# Absorption-limited harmonic yield and critical ionisation

## Problem 1. The harmonic that leaves an absorbing slab

**Lecturer:** A pump of angular frequency $\omega$ and vacuum wavelength $\lambda$ crosses a uniform slab of gas from $z=0$ to $z=L$. Find the photon flux of its $q$th harmonic, of frequency $\Omega=q\omega$, at the exit. Use SI units, write each field as the real part of a complex amplitude times $e^{-i\omega t}$ or $e^{-i\Omega t}$, and take these premises:

- The pump is undepleted. The harmonic is a plane wave that enters with zero amplitude.
- Of $N$ molecules per unit volume, a fraction $\eta$, constant in space and time, is singly ionised. The neutral density is $N_n=(1-\eta)N$.
- Neutral molecules emit, absorb and refract. Free electrons refract. The ions do none of these things.
- A neutral molecule has the absorption cross-section $\sigma$ at $\Omega$, so the absorption length for intensity is $L_a=1/(\sigma N_n)$.
- Each neutral molecule carries a driven dipole $d\,e^{ik_sz}$ at $\Omega$, with constant $d$ and $k_s$. If $k_q$ is the real wave number of the free harmonic, the mismatch is $\Delta k=k_s-k_q$ and the coherence length is $L_c=\pi/|\Delta k|$.
- The refractive indices are close to 1, and the harmonic envelope varies slowly: $k_qL_a\gg1$ and $|\Delta k|\ll k_q$.

### Solution

**Student:** The dipoles are driven coherently, so I would add their fields and get a flux proportional to $N_n^2L^2$. What is missing from that sum?

**Lecturer:** A phase and a weight for each layer. Both follow from the wave equation for the harmonic amplitude $E(z)$, with the polarisation as its source:

$$E''+\left(k_q+\frac{i}{2L_a}\right)^2E=-\frac{\Omega^2}{\varepsilon_0c^2}\,N_n d\,e^{ik_sz}.$$

The imaginary part of the wave number is $1/(2L_a)$ because the intensity, which decays as $e^{-z/L_a}$, is quadratic in the field. Put $E=\mathcal E(z)e^{ik_qz}$. The last premise lets us drop $\mathcal E''$ and the term in $1/(4L_a^2)$, and set $k_q=\Omega/c$ in the source term. This leaves

$$\mathcal E'=-\frac{\mathcal E}{2L_a}+i\kappa N_nd\,e^{i\Delta kz},\qquad \kappa=\frac{\Omega}{2\varepsilon_0c}.$$

**Student:** With the integrating factor $e^{z/(2L_a)}$ and $\mathcal E(0)=0$ I get

$$\mathcal E(L)=i\kappa N_nd\int_0^L e^{i\Delta kz}\,e^{-(L-z)/(2L_a)}\,dz=i\kappa N_nd\,\frac{e^{i\Delta kL}-e^{-L/(2L_a)}}{1/(2L_a)+i\Delta k}.\tag{1}$$

So the layer at $z$ arrives with the phase $\Delta k\,z$, weakened by the gas between it and the exit.

**Lecturer:** Now divide the intensity by the photon energy to get the flux, $\Phi_q=\varepsilon_0c|\mathcal E|^2/(2\hbar\Omega)$. In (1) the squared modulus of the numerator is $1+e^{-L/L_a}-2\cos(\Delta kL)\,e^{-L/(2L_a)}$, and that of the denominator is $(1+4\Delta k^2L_a^2)/(4L_a^2)$. Both are even in $\Delta k$, so we may replace $\Delta k$ by $\pi/L_c$:

$$\Phi_q=\frac{\Omega N_n^2|d|^2}{8\varepsilon_0c\hbar}\;\frac{4L_a^2}{1+4\pi^2L_a^2/L_c^2}\left[1+e^{-L/L_a}-2\cos\!\left(\frac{\pi L}{L_c}\right)e^{-L/(2L_a)}\right].\tag{2}$$

If these conditions hold over an area $S$ and a time $\tau$, the number of harmonic photons is $\mathcal N_q=\Phi_qS\tau$.

**Student:** I cannot see my $L^2$ law in that, and it should survive as a special case.

**Lecturer:** Let $L_a\to\infty$ at fixed $N_n$. The product of the last two factors in (2) becomes $4\sin^2(\Delta kL/2)/\Delta k^2$, which tends to $L^2$ as $\Delta k\to0$. Your law describes a transparent, phase-matched slab.

## Problem 2. The absorption limit

**Lecturer:** At fixed $d$ and $\sigma$, find the least upper bound of the flux over all densities, lengths and mismatches. Then find what fraction of it the conditions $L>3L_a$ and $L_c>5L_a$ secure.

### Solution

**Student:** Why should there be a bound? Equation (2) has $N_n^2$ in front, so I can keep adding gas.

**Lecturer:** It also has $L_a^2$, and $N_nL_a=1/\sigma$. Doubling the density doubles the emitters per unit length and halves the depth from which their light escapes. Introduce the optical depth $x$ and the scaled mismatch $b$,

$$x=\frac{L}{L_a},\qquad b=2\Delta kL_a,\qquad |b|=\frac{2\pi L_a}{L_c}.$$

Then (2) reads $\Phi_q=\Phi_{\max}Y$, with

$$\Phi_{\max}=\frac{\Omega|d|^2}{2\varepsilon_0c\hbar\sigma^2},\qquad Y(x,b)=\frac{1+e^{-x}-2\cos(bx/2)\,e^{-x/2}}{1+b^2}.\tag{3}$$

The density has dropped out of $\Phi_{\max}$, and the molecule enters it through the ratio $|d|/\sigma$.

**Student:** But the cosine can be negative, and then the numerator exceeds 1. Could a well-chosen mismatch push $Y$ above 1?

**Lecturer:** Go back to the integral (1) and put $t=z/L_a$. The modulus of an integral is at most the integral of the modulus, so

$$Y=\left|\frac{1}{2}\int_0^xe^{ibt/2}\,e^{-(x-t)/2}\,dt\right|^2\le\left(1-e^{-x/2}\right)^2<1.$$

The first inequality becomes an equality at $b=0$, and the right-hand side tends to 1 as $x\to\infty$. Hence $\Phi_{\max}$ is the least upper bound, which we call the absorption limit.

**Student:** That takes an infinite slab with no mismatch. How much is left at three absorption lengths and a finite coherence length?

**Lecturer:** Replacing the cosine in (3) by $+1$ or $-1$ brackets the yield:

$$\frac{(1-e^{-x/2})^2}{1+b^2}\le Y\le\frac{(1+e^{-x/2})^2}{1+b^2}.\tag{4}$$

The lower bound rises with $x$ and falls with $|b|$. The two conditions mean $x>3$ and $|b|<2\pi/5$, so together they guarantee $Y>$ 0.234. Equation (3) gives these values on the edge of that region:

| $L/L_a$ | $L_c/L_a$ | $Y$ |
|---|---|---|
| 3 | $\infty$ | 0.604 |
| 3 | 5 | 0.460 |
| $\infty$ | 5 | 0.388 |

**Student:** Two of those are below one half. In what sense is that near optimal?

**Lecturer:** In the sense that, once both conditions are met, no change of density, length or mismatch can raise the flux by more than a factor of 4.27. For a stricter target, use (3) itself. As $x\to\infty$, $Y\to1/(1+b^2)$, so an infinitely thick slab needs $L_c\ge2\pi L_a$ to reach half of the limit.

## Problem 3. The critical ionisation

**Lecturer:** Let the pump be a plane wave of wave number $k_1$, and let the dipole follow $q$ times its phase, so that $k_s=qk_1$. Write $k_0=2\pi/\lambda$. For the neutral gas at a reference density $N_0$, define $\delta n=n(\omega)-n(\Omega)$ from the real parts of the indices, and take $\delta n>0$. The neutral contribution to each index is proportional to $N_n$, the electrons are collisionless, and the two contributions add to first order. Find the ionised fraction at which the mismatch vanishes.

### Solution

**Student:** A free electron obeys $m_e\ddot{\mathbf r}=-e\mathbf E$. At the electron density $\eta N$ this gives

$$n_e^2(\omega)=1-\frac{\eta Ne^2}{\varepsilon_0m_e\omega^2}=1-\frac{\eta Nr_e\lambda^2}{\pi},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}.$$

To first order the electrons lower the pump index by $\eta Nr_e\lambda^2/(2\pi)$. They lower the harmonic index by $1/q^2$ of that amount.

**Lecturer:** Since $k_1=k_0n(\omega)$ and $k_q=qk_0n(\Omega)$, the mismatch is $qk_0$ times the index difference of the whole mixture:

$$\Delta k_{\rm disp}=qk_0\left[(1-\eta)\frac{N}{N_0}\,\delta n-\eta\,\frac{Nr_e\lambda^2}{2\pi}\left(1-\frac1{q^2}\right)\right].$$

The neutral term is positive and the plasma term is negative. Collecting the terms in $\eta$ gives

$$\Delta k_{\rm disp}=qk_0\,\delta n\,\frac{N}{N_0}\left(1-\frac{\eta}{\eta_{\rm cr}}\right),\tag{5}$$

where the critical ionisation is

$$\eta_{\rm cr}=\left[1+\frac{N_0r_e\lambda^2}{2\pi\,\delta n}\left(1-\frac1{q^2}\right)\right]^{-1}.\tag{6}$$

For $q^2\gg1$ this becomes

$$\eta_{\rm cr}\simeq\left[1+\frac{N_0r_e\lambda^2}{2\pi\,\delta n}\right]^{-1}.\tag{7}$$

**Student:** There is a density in that formula. Can I raise $\eta_{\rm cr}$ by thinning the gas?

**Lecturer:** No, because $\delta n$ is proportional to the density at which it is quoted. The ratio $N_0/\delta n$ is the same for every choice of $N_0$, provided that both refer to the same neutral gas. In (5) a change of $N$ rescales the mismatch and leaves its sign and its zero in place. The wavelength does move the zero: at fixed $q$ and $\delta n$, equation (6) makes $\eta_{\rm cr}/(1-\eta_{\rm cr})$ proportional to $\lambda^{-2}$.

## Problem 4. Phase matching in a focus

**Lecturer:** Now focus the pump to a paraxial Gaussian beam of waist $w_0$ and Rayleigh length $z_R=\pi w_0^2/\lambda$. Measure $z$ from the focus and put $\zeta=z/z_R$. Assume that the gas changes the pump's axial wave number and leaves its shape intact. Work on the axis, and keep treating the harmonic as a plane wave, so that its own diffraction lies outside the model. Give the dipole an additional phase $-AI/I_0$, where $I$ is the local pump intensity, $I_0$ is its value at the focus, and $A\ge0$ is a constant. Find the local mismatch, and the density that phase-matches a jet centred on the focus.

### Solution

**Student:** The envelope $u$ of the pump obeys $2ik_0\,\partial_zu+\nabla_\perp^2u=0$, and the Gaussian solution at distance $r$ from the axis is

$$u=\frac{1}{1+i\zeta}\exp\!\left[-\frac{r^2}{w_0^2(1+i\zeta)}\right].$$

On the axis, $I=I_0/(1+\zeta^2)$ and the phase of $u$ is the Gouy phase, $-\arctan\zeta$. It changes by less than $\pi$ over the whole beam. How can that matter in a short jet?

**Lecturer:** The dipole follows $q$ times the pump phase, so the source carries $q$ times the Gouy phase. Including the intensity-dependent term, its phase is

$$\varphi_s(z)=qk_1z-q\arctan\zeta-\frac{A}{1+\zeta^2}.$$

The local mismatch is $\varphi_s'-k_q=\Delta k_{\rm disp}+\Delta k_{\rm foc}$, with

$$\Delta k_{\rm foc}=\frac{2\zeta A-q(1+\zeta^2)}{z_R(1+\zeta^2)^2}.\tag{8}$$

At the focus this equals $-q/z_R$. By itself it would give the coherence length $\pi z_R/q$, which shrinks as $w_0^2$ when the focus is tightened.

**Student:** The Gouy term has the sign of the plasma term, but behind the focus the dipole term has the opposite sign. Can I move the jet there and phase-match above $\eta_{\rm cr}$?

**Lecturer:** That depends on $A$. Rewrite the numerator of (8) as

$$2\zeta A-q(1+\zeta^2)=-(q-A)(1+\zeta^2)-A(1-\zeta)^2.$$

For $A<q$ it is negative at every $\zeta$. Phase matching then needs $\Delta k_{\rm disp}>0$, and by (5) that means $\eta<\eta_{\rm cr}$ wherever you put the jet. For $A>q$ the numerator is positive at $\zeta=1$, and there your proposal works.

**Student:** For a jet centred on the focus, the dipole term vanishes at the centre whatever $A$ is. If $L\ll z_R$, and $A(L/2z_R)^2$ and $q(L/2z_R)^3$ are also much smaller than 1, I take the dipole amplitude as constant and expand the phase to first order in $z$. Equation (2) then applies, with

$$\Delta k=qk_0\,\delta n\,\frac{N}{N_0}\left(1-\frac{\eta}{\eta_{\rm cr}}-\frac{N_G}{N}\right),\qquad N_G=\frac{N_0}{k_0\,\delta n\,z_R}.\tag{9}$$

**Lecturer:** Here $N_G$ is the density at which the un-ionised gas cancels the Gouy term. Setting (9) to zero gives the phase-matching density at a given $\eta$, or the phase-matching ionisation at a given $N$:

$$N_{\rm pm}=\frac{N_G}{1-\eta/\eta_{\rm cr}},\qquad \eta_{\rm pm}=\eta_{\rm cr}\left(1-\frac{N_G}{N}\right).\tag{10}$$

Below $N_G$ no ionised fraction phase-matches the centre of the focus. As $\eta$ rises towards $\eta_{\rm cr}$, the required density diverges.

## Problem 5. Absorption and phase matching together

**Lecturer:** Express $x$ and $b$ for the centred jet in terms of $N$ and $\eta$. Find how long a phase-matched jet must be to have $L>3L_a$, how the yield depends on the waist, and what yield is possible above $\eta_{\rm cr}$.

### Solution

**Student:** I insert $L_a=1/[\sigma(1-\eta)N]$ and (9) into the definitions:

$$x=\sigma(1-\eta)NL,\qquad b=\frac{g}{1-\eta}\left(1-\frac{\eta}{\eta_{\rm cr}}-\frac{N_G}{N}\right),\qquad g=\frac{2qk_0\,\delta n}{\sigma N_0}.\tag{11}$$

The number $g$ compares the dispersion of the neutral gas with its absorption. But we now want a jet that is long compared with $L_a$ and short compared with $z_R$, and phase matching has already fixed the density. What makes those demands compatible?

**Lecturer:** The definitions give $\sigma N_G=2q/(gz_R)$. At $N=N_{\rm pm}$ the optical depth is therefore

$$x=\frac{2q}{g}\,\frac{L}{z_R}\,\frac{1-\eta}{1-\eta/\eta_{\rm cr}},$$

and $x>3$ becomes

$$\frac{L}{z_R}>\frac{3g}{2q}\,\frac{1-\eta/\eta_{\rm cr}}{1-\eta}.\tag{12}$$

The demands are compatible when the right-hand side is small compared with 1. That side does not contain the waist.

**Student:** Then a tight focus costs nothing, although its Gouy mismatch is larger?

**Lecturer:** It costs density and beam area. Replace $w_0$ by $mw_0$, $L$ by $m^2L$ and $N$ by $N/m^2$. Since $N_G\propto w_0^{-2}$, both $N_G/N$ and $NL$ stay the same, and so do $x$, $b$ and $Y$. At the same $d$ the flux on the axis is unchanged, while the beam area changes by $m^2$. Halving the waist thus calls for four times the density in a jet a quarter as long.

**Student:** And above $\eta_{\rm cr}$? More gas shortens $L_a$, so I might still reach $L_c>5L_a$ without phase matching.

**Lecturer:** More gas also increases the plasma mismatch. For $\eta>\eta_{\rm cr}$ the terms $1-\eta/\eta_{\rm cr}$ and $-N_G/N$ in (11) are both negative, so at every density

$$|b|>b_\infty=\frac{g\,(\eta/\eta_{\rm cr}-1)}{1-\eta}.\tag{13}$$

Your plan succeeds at high enough density if $b_\infty<2\pi/5$, and fails otherwise. In either case (4) gives $Y<(1+e^{-x/2})^2/(1+b_\infty^2)$, a bound that tends to $1/(1+b_\infty^2)$ as $x\to\infty$. By Problem 2, $Y$ can approach 1 only as $x\to\infty$. The critical ionisation is thus the largest ionised fraction at which the centred jet can approach the absorption limit arbitrarily closely.

## Problem 6. A model CO₂ jet in a tight focus

**Lecturer:** Represent a CO₂ jet by a uniform model gas with assumed parameters: $\delta n=$ 6 × 10⁻⁴ at $N_0=$ 2.5 × 10¹⁹ cm⁻³, a cross-section $\sigma=$ 2.5 × 10⁻¹⁷ cm², a temperature of 300 K and an ionised fraction $\eta_0=$ 0.04. The results below belong to this model. The pump has $\lambda=$ 800 nm and $w_0=$ 15 µm, the harmonic order is $q=$ 21, and the jet, centred on the focus, has $L=$ 150 µm.

(a) Find the critical ionisation and the phase-matching density.

(b) Find the yield at that density, and decide whether another density does better.

(c) At the phase-matching density, find the range of $\eta$ that meets both $L>3L_a$ and $L_c>5L_a$.

(d) Check the use of a constant mismatch and dipole amplitude across the jet.

### Solution

**Student:** For (a), the harmonic photon has an energy of 32.5 eV. Equation (6) gives $\eta_{\rm cr}=$ 0.0773, and the large-$q$ form (7) gives 0.0772. The Rayleigh length is $z_R=$ 884 µm, so the Gouy term alone would give a coherence length of 132 µm, shorter than the jet.

Equation (9) gives $N_G=$ 6.00 × 10¹⁸ cm⁻³. From (10), $N_{\rm pm}=$ 1.24 × 10¹⁹ cm⁻³, which for an ideal gas is a local pressure $N_{\rm pm}k_BT$ of 51.5 kPa.

**Lecturer:** At that density the neutral molecules contribute 47.3 mm⁻¹ to $\Delta k$. The electrons take away 23.5 mm⁻¹, and the Gouy phase takes away the remaining 23.8 mm⁻¹.

For (b), the absorption length is $L_a=$ 33.5 µm and the optical depth is $x_0=$ 4.48. Condition (12) asks for $L/z_R>$ 0.114, and the jet has 0.170. With $b=0$, equation (3) gives $Y=$ 0.798.

**Student:** That must be the best density, since any other one introduces a mismatch.

**Lecturer:** The yield is even in $b$, so a small mismatch costs yield at second order. A small rise in density increases $x$, and that gains yield at first order. To find the balance, put $N=sN_{\rm pm}$ in (11):

$$x=sx_0,\qquad b=b_*\left(1-\frac1s\right),\qquad b_*=\frac{g\,(1-\eta_0/\eta_{\rm cr})}{1-\eta_0}.$$

Here $g=$ 3.17 and $b_*=$ 1.59. Maximising (3) numerically for $s$ between 1 and 2 gives $s=$ 1.22 and $Y=$ 0.843.

**Student:** So some extra gas helps. But as $s\to\infty$ the mismatch $b$ tends to $b_*$, and the yield falls to $1/(1+b_*^2)=$ 0.283, because the Gouy term no longer offsets the excess neutral dispersion. In the other direction, $s=1/4$ gives $Y=$ 0.0985, because the jet is then both thinner optically and mismatched.

**Lecturer:** For (c), hold the density at the value $N_{\rm pm}$ found for $\eta_0$, and vary $\eta$. Then $N_G/N=1-\eta_0/\eta_{\rm cr}$, and (11) reduces to

$$b=\frac{g\,(\eta_0-\eta)}{\eta_{\rm cr}(1-\eta)}.$$

Equation (3) gives the following yields.

| $\eta$ | $L/L_a$ | $b$ | $L_c/L_a$ | $Y$ |
|---|---|---|---|---|
| 0 | 4.66 | 1.64 | 3.84 | 0.315 |
| 0.02 | 4.57 | 0.836 | 7.52 | 0.635 |
| 0.04 | 4.48 | 0 | $\infty$ | 0.798 |
| 0.06 | 4.38 | −0.871 | 7.21 | 0.618 |
| $\eta_{\rm cr}$ | 4.30 | −1.66 | 3.79 | 0.327 |
| 0.12 | 4.10 | −3.72 | 1.69 | 0.0648 |

The condition $L_c>5L_a$ is $|b|<b_5$, with $b_5=2\pi/5$. Solving $b=\pm b_5$ gives its boundaries,

$$\eta_\mp=\frac{g\eta_0\mp b_5\eta_{\rm cr}}{g\mp b_5\eta_{\rm cr}},$$

which are $\eta_-=$ 0.00961 and $\eta_+=$ 0.0686. The optical depth is smallest at the upper end, where it is 4.34, so $L>3L_a$ holds throughout this range.

**Student:** The critical fraction lies outside the range, and its yield is less than half of that at $\eta_0$. Wasn't $\eta_{\rm cr}$ supposed to cancel the mismatch?

**Lecturer:** It cancels the neutral dispersion against the plasma dispersion, which leaves the Gouy term uncompensated. In the focus, zero mismatch occurs at the smaller fraction $\eta_{\rm pm}$ of (10). Beyond $\eta_{\rm cr}$ the bound (13) takes over: at $\eta=$ 0.12 it gives $b_\infty=$ 1.99, so no density restores $L_c>5L_a$, and as $x\to\infty$ the upper bound on $Y$ tends to 0.202.

**Student:** If I change $\eta$ by changing the intensity, the dipole may change too. Does the table still compare the fluxes?

**Lecturer:** It compares the fractions $Y$. By (3) the dipole enters through $\Phi_{\max}$, so to compare fluxes you multiply each row by its own $|d|^2$.

The ionised fraction $\eta$ varies continuously in the plot, which shows $Y$ from (3) and (11) for our jet, with $L=$ 150 µm and $w_0=$ 15 µm, at the density $N_{\rm pm}=$ 1.24 × 10¹⁹ cm⁻³ found for $\eta_0$, at half and twice that density, and in the limit $N\to\infty$. Each curve peaks near its own $\eta_{\rm pm}$ of (10), so more gas moves the peak towards $\eta_{\rm cr}=$ 0.0773 while the greater optical depth raises it. Only as $N\to\infty$ does the peak reach the absorption limit $Y=1$, and it then lies at $\eta_{\rm cr}$.

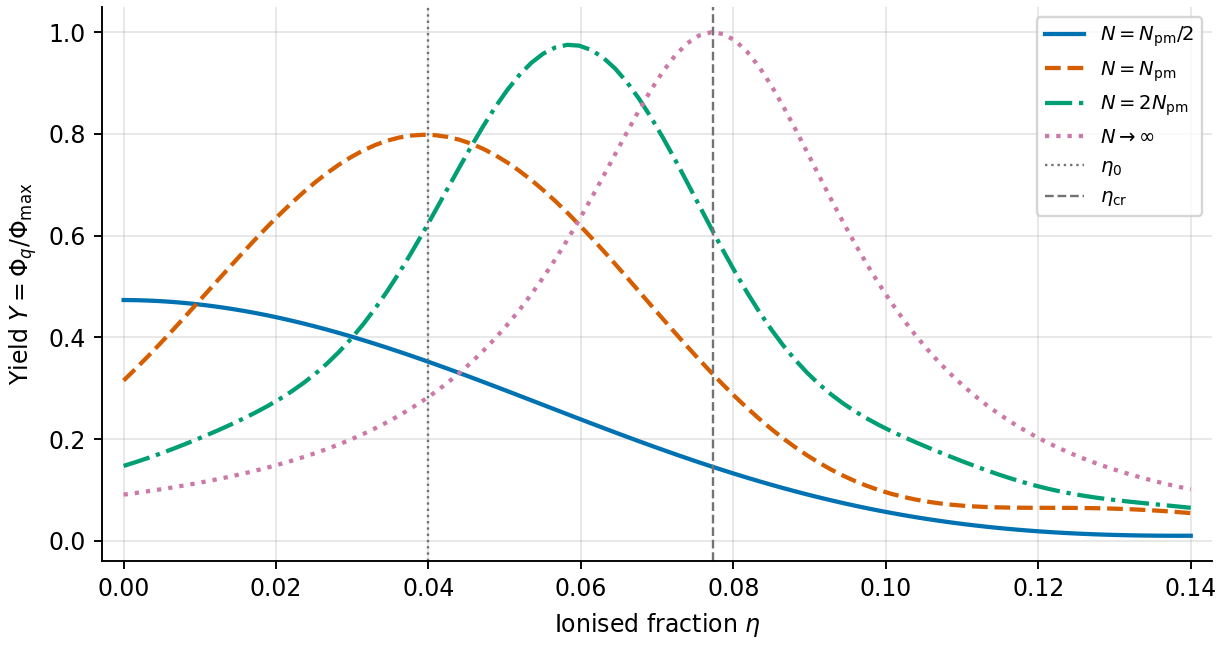

**Student:** For (d), we froze the mismatch and the dipole amplitude at their central values. Yet absorption gives the greatest weight to the exit face, where (8) differs most from $-q/z_R$ and the intensity is lower.

**Lecturer:** Then put the full $z$ dependence into the integral (1), keeping $\eta=\eta_0$ uniform. Take a dipole amplitude proportional to $I^{p/2}$, with the assumed values $p=$ 6 and $A=$ 5. At $N_{\rm pm}$ we have $\Delta k_{\rm disp}=q/z_R$. Relative to the absorption limit for the dipole at the focus, the yield is

$$Y_{\rm full}=\left|\int_{-L/2}^{L/2}\frac{dz}{2L_a}\,\frac{e^{i\psi}\,e^{-(L/2-z)/(2L_a)}}{(1+\zeta^2)^{p/2}}\right|^2,\qquad \psi=q(\zeta-\arctan\zeta)-\frac{A}{1+\zeta^2}.$$

Numerical integration gives $Y_{\rm full}=$ 0.785, lower than the closed-form value 0.798 by 1.6 per cent. With the Gouy phase, the dipole phase and the fall of intensity all followed across the jet, the model gas at 1.24 × 10¹⁹ cm⁻³ and $\eta=$ 0.04 delivers 79 per cent of the absorption-limited flux on the axis.